# Appendix. Fixed-step steepest descent in a two-mode model of ethane

## A.1 Conventions and general statement

Let $\mathbf x$ be the vector of Cartesian displacements of the nuclei from a minimum of the energy, without mass weighting, and let $\|\mathbf x\|$ be its Euclidean length. Since the minimum lies at $\mathbf x=0$, this vector is also the error of a trial geometry. The energy, measured from the minimum, is taken to be quadratic:

$$E=\tfrac12\,\mathbf x^{\mathsf T}H\mathbf x,\qquad \mathbf g=\nabla E=H\mathbf x. \tag{A1}$$

The Hessian $H$ is real, symmetric and positive definite. Its smallest and largest eigenvalues are $\lambda_{\min}$ and $\lambda_{\max}$, and $\kappa=\lambda_{\max}/\lambda_{\min}$ is its condition number. Fixed-step steepest descent is the iteration

$$\mathbf x_{n+1}=\mathbf x_n-a\,\mathbf g_n=(I-aH)\,\mathbf x_n, \tag{A2}$$

where $I$ is the unit matrix. The step parameter $a$ is the same in every iteration and has the dimension of length squared over energy. Each step takes one evaluation of the gradient. The contraction factor $q(a)$ is defined as the largest value of $\|\mathbf x_{n+1}\|/\|\mathbf x_n\|$ over all nonzero $\mathbf x_n$, and the optimal step is the one that minimises it.

The general statement has three parts.

1. The iteration converges from every start if and only if $0<a<2/\lambda_{\max}$.
2. The optimal step is $a_*=2/(\lambda_{\min}+\lambda_{\max})$, and its contraction factor is $q_*=(\kappa-1)/(\kappa+1)$.
3. At this step and for large $\kappa$, about $(\kappa/2)\ln(1/\varepsilon)$ iterations reduce the error from any start to at most a fraction $\varepsilon$ of its initial length.

With a single coordinate of curvature $\lambda$, the choice $a=1/\lambda$ reaches the minimum in one step. The smallest model with a nonzero optimal contraction factor therefore has two modes of different curvature. We solve such a model first and then show that it determines the general case.

## A.2 The model

Two carbon atoms are held fixed on an axis. In the reference geometry each carries three equally spaced hydrogen atoms at a distance $r_0$, with a C–C–H angle $\theta$, and the two methyl groups are staggered. The model potential is

$$U=\tfrac12 k_r\sum_{i=1}^{6}(r_i-r_0)^2+\tfrac12V_3\,(1-\cos3\varphi), \tag{A3}$$

where $r_i$ are the C–H bond lengths and $\varphi$ is the twist of one methyl group against the other, measured from the staggered position. We assume a force constant $k_r$ of 30 eV/Å², a torsional barrier $V_3$ of 0.12 eV, a bond length $r_0$ of 1.1 Å and a tetrahedral angle, $\cos\theta=-1/3$. All numbers below are results of this model with these assumed parameters. The distance of a hydrogen atom from the axis is $\rho=r_0\sin\theta$, so that $\rho^2=8r_0^2/9$ and $\rho$ is 1.04 Å.

The hydrogen displacements are restricted to the plane spanned by two patterns, and gradients are taken within this plane.

- **Stretch, amplitude $x_s$.** Each hydrogen atom moves outward by $x_s/\sqrt6$ along its reference bond direction.
- **Torsion, amplitude $x_t$.** Each hydrogen atom moves by $x_t/\sqrt6$ along the tangent to its reference circle about the axis, in opposite senses for the two methyl groups.

On each atom the two directions are perpendicular, and there are six atoms. Hence $\|\mathbf x\|^2=x_s^2+x_t^2$, and the amplitudes are orthonormal Cartesian coordinates. In terms of them all six bonds have the same length $r$, and

$$r=\sqrt{\Big(r_0+\frac{x_s}{\sqrt6}\Big)^2+\frac{x_t^2}{6}},\qquad \varphi=2\arctan\frac{x_t/\sqrt6}{(r_0+x_s/\sqrt6)\sin\theta}. \tag{A4}$$

To first order, $r-r_0=x_s/\sqrt6$ and $\varphi=2x_t/(\sqrt6\,\rho)$. To second order the stretch term of (A3) is thus $\tfrac12k_rx_s^2$, and the torsion term is $\tfrac94V_3\varphi^2=\tfrac32V_3x_t^2/\rho^2$. There is no mixed term. We define the energy of the two-mode model as this quadratic part of $U$:

$$E=\tfrac12\lambda_sx_s^2+\tfrac12\lambda_tx_t^2,\qquad \lambda_s=k_r,\qquad \lambda_t=\frac{3V_3}{\rho^2}=\frac{27V_3}{8r_0^2}. \tag{A5}$$

The curvatures are 30 eV/Å² for the stretch and 0.335 eV/Å² for the torsion. The stretch is the stiffer mode, so $\lambda_{\max}=\lambda_s$, $\lambda_{\min}=\lambda_t$ and

$$\kappa=\frac{8k_rr_0^2}{27V_3}, \tag{A6}$$

which equals 89.6.

## A.3 Stability limit

The gradient of (A5) has the components $\lambda_sx_s$ and $\lambda_tx_t$. The iteration (A2) therefore multiplies each amplitude by a constant, and its solution is

$$x_{s,n}=m_s^n\,x_{s,0},\qquad x_{t,n}=m_t^n\,x_{t,0},\qquad m_s=1-a\lambda_s,\qquad m_t=1-a\lambda_t. \tag{A7}$$

A nonzero amplitude tends to zero if and only if its multiplier has modulus below one. For a mode of curvature $\lambda$ this means $0<a\lambda<2$. The mode keeps its sign for $a\lambda<1$, vanishes after one step for $a\lambda=1$, and overshoots the minimum with alternating sign for $a\lambda>1$. Both modes decay if and only if

$$0<a<a_c=\frac{2}{\lambda_s}. \tag{A8}$$

The stability limit $a_c$ is 0.06667 Å²/eV. It is set by the stretch and does not contain the torsional barrier.

At $a=a_c$ the multipliers are $m_s=-1$ and $m_t=1-2/\kappa$. The torsion then decays, while the stretch alternates between $x_{s,0}$ and $-x_{s,0}$. For $a>a_c$ any nonzero stretch amplitude grows geometrically. The words "from every start" in the general statement are needed, because a start with $x_{s,0}=0$ converges throughout $0<a<2/\lambda_t$, an interval wider by the factor $\kappa$.

The change of energy in one step follows from (A5) and (A7):

$$E_{n+1}-E_n=-a\sum_{j=s,t}\lambda_j^2\,x_{j,n}^2\Big(1-\frac{a\lambda_j}{2}\Big). \tag{A9}$$

Within the interval (A8) both brackets are positive, so every step taken away from $\mathbf x=0$ lowers the energy.

## A.4 Optimal step

The squared ratio of successive error lengths is a weighted mean of $m_s^2$ and $m_t^2$, with weights $x_{s,n}^2$ and $x_{t,n}^2$. Its largest value is reached when the error lies in the mode with the larger modulus, so

$$q(a)=\max\big\{\,|1-a\lambda_t|,\ |1-a\lambda_s|\,\big\}. \tag{A10}$$

To decide which mode this is, we use

$$m_t^2-m_s^2=a\,(\lambda_s-\lambda_t)\,\big[\,2-a(\lambda_s+\lambda_t)\,\big].$$

For positive $a$ the right side changes sign once, at $a=2/(\lambda_s+\lambda_t)$. Below this value the torsion controls the contraction, and $q=1-a\lambda_t$ falls with increasing $a$. Above it the stretch controls the contraction, and $q=a\lambda_s-1$ rises. The minimum lies at the crossing:

$$a_*=\frac{2}{\lambda_s+\lambda_t},\qquad q_*=\frac{\lambda_s-\lambda_t}{\lambda_s+\lambda_t}=\frac{\kappa-1}{\kappa+1}. \tag{A11}$$

In the model $a_*$ is 0.06593 Å²/eV and $q_*$ is 0.9779. Since $a_*/a_c=\kappa/(\kappa+1)$, the optimal step lies below the stability limit by the fraction $1/(\kappa+1)$, here 1.10 percent.

At the optimal step the multipliers are $m_t=q_*$ and $m_s=-q_*$. The torsion approaches the minimum from one side, and the stretch crosses it in every step, with the same rate of decay. For every start,

$$\|\mathbf x_n\|=q_*^n\,\|\mathbf x_0\|,\qquad \|\mathbf g_n\|=q_*^n\,\|\mathbf g_0\|,\qquad E_n=q_*^{2n}E_0. \tag{A12}$$

## A.5 Number of steps

Let $0<\varepsilon<1$. By (A12), the condition $\|\mathbf x_n\|\le\varepsilon\|\mathbf x_0\|$ is first met at $n_\varepsilon=\lceil N_\varepsilon\rceil$, the smallest integer not below

$$N_\varepsilon=\frac{\ln(1/\varepsilon)}{\ln(1/q_*)},\qquad \ln\frac1{q_*}=\ln\frac{\kappa+1}{\kappa-1}=\frac2\kappa\Big(1+\frac1{3\kappa^2}+\frac1{5\kappa^4}+\cdots\Big). \tag{A13}$$

The series converges for $\kappa>1$. Its bracket is larger than 1 and smaller than the geometric series $1+\kappa^{-2}+\kappa^{-4}+\cdots=1/(1-\kappa^{-2})$. Therefore

$$\Big(1-\frac1{\kappa^2}\Big)\frac\kappa2\ln\frac1\varepsilon<N_\varepsilon<\frac\kappa2\ln\frac1\varepsilon. \tag{A14}$$

The estimate $(\kappa/2)\ln(1/\varepsilon)$ is thus an upper bound on $N_\varepsilon$, and it exceeds $N_\varepsilon$ by less than the fraction $\kappa^{-2}$ of itself.

For a target $\varepsilon$ of 0.001, (A13) gives 309.56 and the estimate gives 309.57, so the model needs 310 steps. Each factor of ten in the error adds 103 to $N_\varepsilon$. By (A6), halving the barrier doubles $\kappa$ and leaves $a_c$ unchanged. The count then becomes 620.

## A.6 Numerical results

For any step with $0<q(a)<1$, the number of iterations that guarantees the reduction $\varepsilon$ from every start is $\lceil\ln\varepsilon/\ln q(a)\rceil$. The first table lists this count for the same target, together with the multipliers (A7) and the contraction factor (A10).

| Step | $a$ (Å²/eV) | $m_s$ | $m_t$ | $q(a)$ | Iterations |
|---|---|---|---|---|---|
| $a_c/4$ | 0.01667 | 0.5000 | 0.9944 | 0.9944 | 1235 |
| $a_c/2$ | 0.03333 | 0 | 0.9888 | 0.9888 | 616 |
| $9a_c/10$ | 0.06000 | -0.8000 | 0.9799 | 0.9799 | 341 |
| $a_*$ | 0.06593 | -0.9779 | 0.9779 | 0.9779 | 310 |
| $(a_*+a_c)/2$ | 0.06630 | -0.9890 | 0.9778 | 0.9890 | 623 |
| $a_c$ | 0.06667 | −1 | 0.9777 | 1 | stretch does not decay |
| 1.01 $a_c$ | 0.06733 | -1.0200 | 0.9775 | 1.0200 | stretch grows |

The minimum is asymmetric because $q(a)$ has slope $-\lambda_t$ on its left and $\lambda_s$ on its right. Reducing the step from $a_*$ to $a_c/2$ about doubles the count. So does increasing it by 0.56 percent, to the midpoint between $a_*$ and $a_c$. For the step in the last row, the stretch amplitude is multiplied by 7.24 in 100 iterations.

The plot below shows $|m_t|$ and $|m_s|$ for steps close to the optimum, with $\lambda_s$ fixed at 30 eV/Å² and $\lambda_t$ at 0.335 eV/Å²; by (A10), $q(a)$ is the higher of the two lines. The nearly flat torsion line meets the steep stretch line at $a_*$, where $q$ takes its smallest value, 0.9779. The stretch line reaches 1 only slightly further on, at $a_c$, and beyond this step the stretch grows.

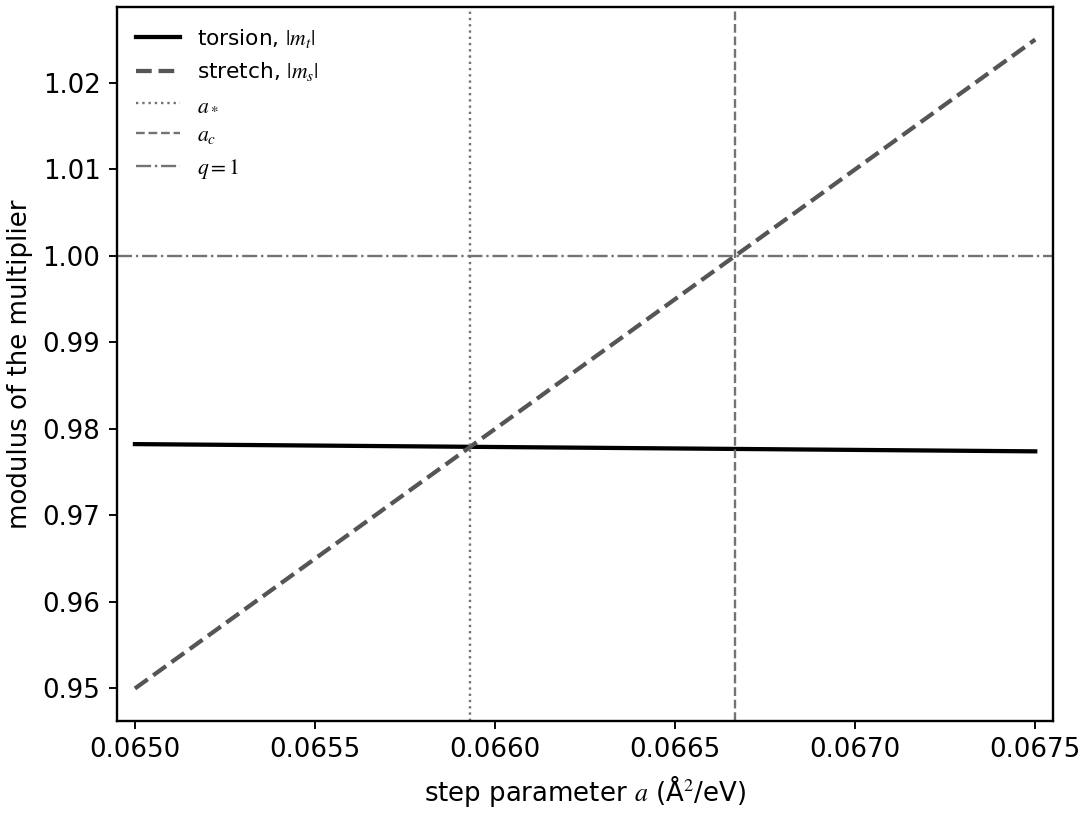

Now take a start with $x_{s,0}$ equal to 0.05 Å and $x_{t,0}$ equal to 0.2 Å. The torsion has the larger amplitude, but the stretch holds more of the energy: 37.5 meV against 6.69 meV. The second table follows this start at the optimal step. Its last column gives the energy for $a=a_c/2=1/\lambda_s$, the step that removes the stretch at once.

| $n$ | $x_{s,n}$ at $a_*$ (Å) | $x_{t,n}$ at $a_*$ (Å) | $E_n$ at $a_*$ (meV) | $E_n$ at $1/\lambda_s$ (meV) |
|---|---|---|---|---|
| 0 | 0.0500 | 0.2000 | 44.2 | 44.2 |
| 1 | -0.0489 | 0.1956 | 42.3 | 6.55 |
| 2 | 0.0478 | 0.1913 | 40.4 | 6.40 |
| 3 | -0.0468 | 0.1870 | 38.7 | 6.26 |
| 50 | 0.0164 | 0.0655 | 4.75 | 2.18 |
| 100 | 0.0054 | 0.0215 | 0.509 | 0.710 |
| 200 | 0.0006 | 0.0023 | 0.00587 | 0.0753 |

With $a=1/\lambda_s$ the energy for $n\ge1$ is $(1-1/\kappa)^{2n}E_{t,0}$, where $E_{t,0}=\tfrac12\lambda_tx_{t,0}^2$. Since $(1-1/\kappa)/q_*=1+1/\kappa$, this expression equals the energy in (A12) at

$$n_\times=\frac{\ln(E_0/E_{t,0})}{2\ln(1+1/\kappa)}, \tag{A15}$$

which is 85.1 for this start. For $1\le n<n_\times$ the shorter step gives the lower energy, and for $n>n_\times$ the step $a_*$ does. Optimality in the sense of (A11) thus refers to the least favourable start and does not imply the lowest energy after a given number of steps from a given start.

## A.7 Comparison with the general statement

Let $H$ now have any finite dimension, with eigenvalues $\lambda_i$ and an orthonormal basis of eigenvectors, which exists by the spectral theorem. If $c_i$ are the components of $\mathbf x_0$ in this basis, (A2) gives

$$\|\mathbf x_n\|^2=\sum_i(1-a\lambda_i)^{2n}\,c_i^2. \tag{A16}$$

The multiplier $1-a\lambda$ is linear in $\lambda$, so every multiplier lies between those of $\lambda_{\min}$ and $\lambda_{\max}$. The largest modulus belongs to one of these two, and

$$q(a)=\max\big\{\,|1-a\lambda_{\min}|,\ |1-a\lambda_{\max}|\,\big\},\qquad \|\mathbf x_n\|\le q(a)^n\,\|\mathbf x_0\|. \tag{A17}$$

Equality holds for a start along the eigenvector with the largest modulus of the multiplier. Convergence from every start is therefore equivalent to $q(a)<1$. The function (A17) is the function (A10) with $\lambda_t$ replaced by $\lambda_{\min}$ and $\lambda_s$ by $\lambda_{\max}$. The stability limit (A8), the optimum (A11) and, for $\kappa>1$, the bounds (A14) carry over with this replacement, which proves the three parts of the general statement.

At $a_*$, an eigenvalue strictly between the extremes has a multiplier of modulus below $q_*$. The equalities (A12) then become upper bounds, and $n_\varepsilon$ becomes a sufficient number of steps. The two-mode model has no such eigenvalue and attains the general bound from every start.

As an example, add a third orthogonal, uncoupled mode with an assumed curvature of 4 eV/Å², which lies between $\lambda_t$ and $\lambda_s$. The values of $a_c$, $a_*$ and $q_*$ are unchanged, and the new multiplier at $a_*$ is 0.7363. With an initial amplitude of 0.2 Å in this mode and the previous amplitudes in the other two, (A16) reaches the target after 295 steps, fewer than the bound of 310.

The condition number depends on the coordinates in which the gradient is taken. If we put $x_t=\sigma y_t$ and apply (A2) to the pair $(x_s,y_t)$, the curvatures are $\lambda_s$ and $\sigma^2\lambda_t$. For $\sigma^2=\lambda_s/\lambda_t$ they coincide, and $a=1/\lambda_s$ reaches the minimum in one step. The step counts above thus belong to the Cartesian coordinates of Section A.1.

The premises of the general result are a quadratic energy, a positive definite Hessian, the gradient (A1), a constant step and the Euclidean measure of the error. The numerical values rest in addition on fixed carbon atoms, the stated displacement patterns and the assumed parameters.